# Diamond edges, lever arm and excited-state lines of a quantum dot

## Premises and signs

I take a dot coupled by capacitances $C_s$, $C_d$ and $C_g$ to source, drain and gate, all three positive, and to no other conductor. Their sum is $C=C_s+C_d+C_g$. The source is at voltage $V$, the drain at zero and the gate at $V_g$. The electron charge is $-e$ with $e>0$.

My further premises are these.

1. The dot is one electrostatic node, and the capacitances depend neither on the voltages nor on the electron number $N$ (constant-interaction model).
2. Electrons fill single-particle levels $\varepsilon_1\le\varepsilon_2\le\dots$, counted with spin. The levels do not depend on $N$ or on the voltages.
3. Source and drain are of the same metal. I measure energies from the drain Fermi level, so that
$$\mu_s=-eV,\qquad \mu_d=0 .$$
Constant offsets between dot and leads are absorbed in the $\varepsilon_k$, and a constant gate offset in $V_g$.
4. Tunnelling is sequential, one electron at a time and to lowest order in the coupling. Temperature and level broadening are taken to zero. An electron can then enter from a lead if the energy it needs lies below that lead's Fermi level, and leave to a lead if the energy it releases lies above it.

A positive $V$ lowers the source Fermi level, so electrons then flow from drain to source.

## Energy of the dot

With $\phi$ the dot potential, the dot charge is $Q=\sum_i C_i(\phi-V_i)$. Since $V_d=0$,

$$\phi(Q)=\frac{Q+C_sV+C_gV_g}{C}.$$

Bringing charge $dQ$ from zero potential to the dot at fixed voltages takes the work $\phi\,dQ$. Integrating from an uncharged dot, I get

$$U=\int_0^Q\phi(Q')\,dQ'=\frac{Q^2}{2C}+\frac{Q\,(C_sV+C_gV_g)}{C}.$$

Let $N_0$ be the electron number at which the dot charge vanishes. It need not be an integer, because it contains the background charge. Putting $Q=-e(N-N_0)$ gives

$$U(N)=\frac{e^2(N-N_0)^2}{2C}-\frac{e(N-N_0)(C_sV+C_gV_g)}{C}.$$

The ground-state energy is $E(N)=U(N)+\sum_{k=1}^{N}\varepsilon_k$. The energy needed to add the $N$th electron is $\mu_N=E(N)-E(N-1)$. Because $(N-N_0)^2-(N-1-N_0)^2=2(N-N_0)-1$,

$$\mu_N=\left(N-N_0-\tfrac12\right)\frac{e^2}{C}+\varepsilon_N-\frac{e}{C}\,(C_sV+C_gV_g).$$

All transition energies move together with the voltages. Their spacing is therefore independent of voltage:

$$E_{\rm add}(N)=\mu_{N+1}-\mu_N=\frac{e^2}{C}+\varepsilon_{N+1}-\varepsilon_N .$$

I call $\alpha=C_g/C$ the lever arm: at fixed $V$, raising $V_g$ by $\Delta V_g$ lowers every $\mu_N$ by $e\alpha\,\Delta V_g$.

## Where current is blocked

Suppose the dot is in its $N$-electron ground state. No electron can enter if $\mu_{N+1}$ lies above both lead Fermi levels, and none can leave if $\mu_N$ lies below both. Excited final states do not help: they raise the energy needed to enter and lower the energy released on leaving. The blockade region is therefore

$$\mu_N<\min(\mu_s,\mu_d),\qquad \mu_{N+1}>\max(\mu_s,\mu_d).$$

Just across an edge at nonzero bias, one transition energy lies between the two Fermi levels. An electron can then enter from the higher lead and leave to the lower one, so a current flows.

Let $G_N$ be the gate voltage at which $\mu_N=0$ for $V=0$. Then

$$\mu_N=-\frac{e}{C}\left[C_sV+C_g(V_g-G_N)\right].$$

## The two slopes

**Alignment with the drain.** Setting $\mu_N=\mu_d=0$ gives $C_sV+C_g(V_g-G_N)=0$, hence

$$V=-\frac{C_g}{C_s}(V_g-G_N),\qquad \left.\frac{dV}{dV_g}\right|_{d}=-\frac{C_g}{C_s}.$$

**Alignment with the source.** Setting $\mu_N=\mu_s=-eV$ gives $C_sV+C_g(V_g-G_N)=CV$, hence

$$V=\frac{C_g}{C-C_s}(V_g-G_N),\qquad \left.\frac{dV}{dV_g}\right|_{s}=+\frac{C_g}{C-C_s}.$$

The two slopes differ in form because the bias is applied to the source alone. It shifts the source Fermi level by $-eV$ and the dot levels by $-eVC_s/C$, while the drain stays fixed.

I write $m_+$ and $m_-$ for the magnitudes of the rising and falling slopes. Their inverses add up to

$$\frac1{m_+}+\frac1{m_-}=\frac{C-C_s}{C_g}+\frac{C_s}{C_g}=\frac{C}{C_g}=\frac1\alpha .$$

The two slopes thus give the lever arm without a separate value for any capacitance. They also give $C_s/C=\alpha/m_-$, and then $C_d/C=1-\alpha-C_s/C$.

## The tips

For $V>0$ the source is the lower lead. The $N$-electron diamond is then bounded by $\mu_N=\mu_s$ and $\mu_{N+1}=\mu_d$. At the upper tip both hold, so

$$E_{\rm add}(N)=\mu_{N+1}-\mu_N=\mu_d-\mu_s=eV.$$

For $V<0$ the boundaries are $\mu_N=\mu_d$ and $\mu_{N+1}=\mu_s$, and the lower tip has $E_{\rm add}(N)=\mu_s-\mu_d=-eV$. Both tips therefore lie at

$$e|V|=E_{\rm add}(N).$$

At $V=0$ the diamond extends from $G_N$ to $G_{N+1}$. Since the transition energies differ by $E_{\rm add}(N)$,

$$G_{N+1}-G_N=\frac{E_{\rm add}(N)}{e\alpha}.$$

As a check from the geometry, the upper tip is where the rising line from $G_N$ meets the falling line from $G_{N+1}$:

$$G_N+\frac{C-C_s}{C_g}V=G_{N+1}-\frac{C_s}{C_g}V
\quad\Longrightarrow\quad V=\alpha\,(G_{N+1}-G_N)=\frac{E_{\rm add}(N)}{e}.$$

## Excited-state lines

Let the first excited level of the $(N+1)$-electron dot lie $\delta>0$ above its ground state. I assume that this level can be reached by adding one electron to the $N$-electron ground state. The charging energy $U$ depends on the electron number and not on which orbitals are filled, so $\delta$ is independent of the voltages. Entering this excited state from the $N$-electron ground state takes the energy $\mu_{N+1}+\delta$.

**Negative bias.** The source is now the higher lead. The excited state becomes accessible at $\mu_{N+1}+\delta=\mu_s$, which is the line

$$V=\frac{C_g}{C-C_s}(V_g-G_{N+1})-\frac{C}{C-C_s}\frac{\delta}{e}.$$

It runs parallel to the source edge. The edge it meets is $\mu_{N+1}=\mu_d$, which belongs to the $(N+1)$-electron diamond. At the meeting point

$$\delta=\mu_s-\mu_{N+1}=\mu_s-\mu_d=e|V|.$$

**Positive bias.** The drain is the higher lead, and the condition $\mu_{N+1}+\delta=\mu_d$ gives

$$V=-\frac{C_g}{C_s}(V_g-G_{N+1})+\frac{C}{C_s}\frac{\delta}{e}.$$

This line meets the edge $\mu_{N+1}=\mu_s$ of the same diamond, where $\delta=\mu_d-\mu_s=eV$. For both signs of the bias,

$$e|V|=\delta .$$

The edge extends from $V=0$ to the tip at $e|V|=E_{\rm add}(N+1)$, so the meeting point lies on it if $\delta<E_{\rm add}(N+1)$. The line ends there: further along it, $e|V|<\delta$ puts $\mu_{N+1}$ below both Fermi levels, and the $(N+1)$-electron ground state is blocked.

## Why the line appears in the current

An accessible state produces a line if its opening changes the current. I consider negative bias. Let $a_g$ and $a_x$ be the total rates for entering the ground and excited levels from the source, and $b_g$ and $b_x$ the rates for leaving each to the drain. Degenerate states within one level are given equal rates. I leave out relaxation between the two levels.

I also require that no other transition is open at the line:

- $E_{\rm add}(N+1)>2\delta$, so that the excited dot cannot take up another electron;
- $e|V|$ below the lowest excitation energy of the $N$-electron dot, so that it is not left excited;
- $e|V|<E_{\rm add}(N)+\delta$, so that the $N$-electron dot cannot lose an electron.

The last two are void for $N=0$.

With occupation probabilities $p_0$, $p_g$ and $p_x$, the steady state obeys

$$p_0a_g=p_gb_g,\qquad p_0a_x=p_xb_x,\qquad p_0+p_g+p_x=1.$$

The electron flow per unit time just past the line is then

$$J_2=p_0(a_g+a_x)=\frac{a_g+a_x}{1+a_g/b_g+a_x/b_x}.$$

Before the line the excited level cannot be entered. Setting $a_x=0$ gives $J_1=a_g/(1+a_g/b_g)$. The difference is

$$J_2-J_1=\frac{a_ga_x\left(1/a_g+1/b_g-1/b_x\right)}{(1+a_g/b_g)(1+a_g/b_g+a_x/b_x)}.$$

The current steps up if $1/b_x<1/a_g+1/b_g$ and down if $1/b_x$ is larger. At equality there is no step. The rates set the height and sign of the step, while the energies set its position. For positive bias the same argument holds with the leads exchanged.

## Illustration: a CdSe nanocrystal between Au leads

I treat a model CdSe nanocrystal between two Au leads, with a gate. $N$ counts its conduction electrons. I assume that its lowest orbital is spin-degenerate and that the next orbital lies $\delta$ higher, so $\varepsilon_2=\varepsilon_1$ and $\varepsilon_3=\varepsilon_1+\delta$. I also assume these readings for the one-electron diamond:

- rising slope $m_+=$ 0.05 and falling slope magnitude $m_-=$ 0.08;
- tips at $|V|=$ 80 mV;
- excited-state lines meeting the edges at $|V|=$ 30 mV.

The inverse lever arm is $1/m_++1/m_-=$ 32.5, so $\alpha=$ 0.0308. The tip gives $E_{\rm add}(1)=$ 80.0 meV. Because $\varepsilon_2=\varepsilon_1$, this is the charging energy $e^2/C$ itself, and $C/e=1/|V|_{\rm tip}$. The meeting point gives $\delta=$ 30.0 meV. Here $2\delta<E_{\rm add}(1)$, as the current argument requires.

Setting $\mu_1+\delta$ equal to the Fermi level of the higher lead gives the two excited-state lines, plotted here with the blockade edges for $m_+=$ 0.05, $m_-=$ 0.08, tips at $|V|=$ 80 mV and $\delta=$ 30.0 meV. Each line comes in from the left, parallel to an edge of the empty-dot region, and ends on the one-electron diamond at $|V|=$ 30 mV. Beyond that point its curve is drawn along the blockade edge.

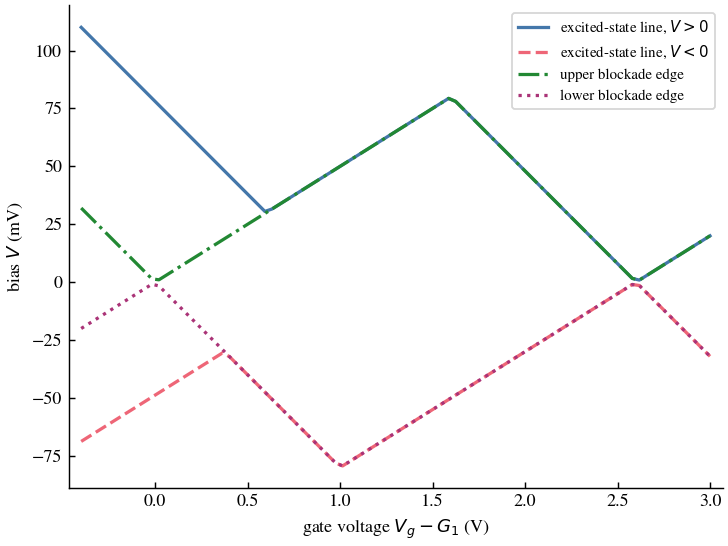

| Quantity | Value in the model |
|---|---|
| $C/e$ | 12.5 V⁻¹ |
| $C_s/C$ | 0.385 |
| $C_d/C$ | 0.585 |
| $C_g/C$ | 0.0308 |
| gate width $G_2-G_1$ | 2.60 V |
| upper tip, $V_g-G_1$ | 1.60 V |
| lower tip, $V_g-G_1$ | 1.00 V |
| line meets edge at $V>0$, $V_g-G_1$ | 0.600 V |
| line meets edge at $V<0$, $V_g-G_1$ | 0.375 V |

The model now fixes the next diamond as well. The third electron must enter the higher orbital, so

$$E_{\rm add}(2)=\frac{e^2}{C}+\varepsilon_3-\varepsilon_2=\frac{e^2}{C}+\delta .$$

This is 110 meV. The two-electron diamond therefore has its tips at $|V|=$ 110 mV and a gate width of 3.58 V, with the same two slopes.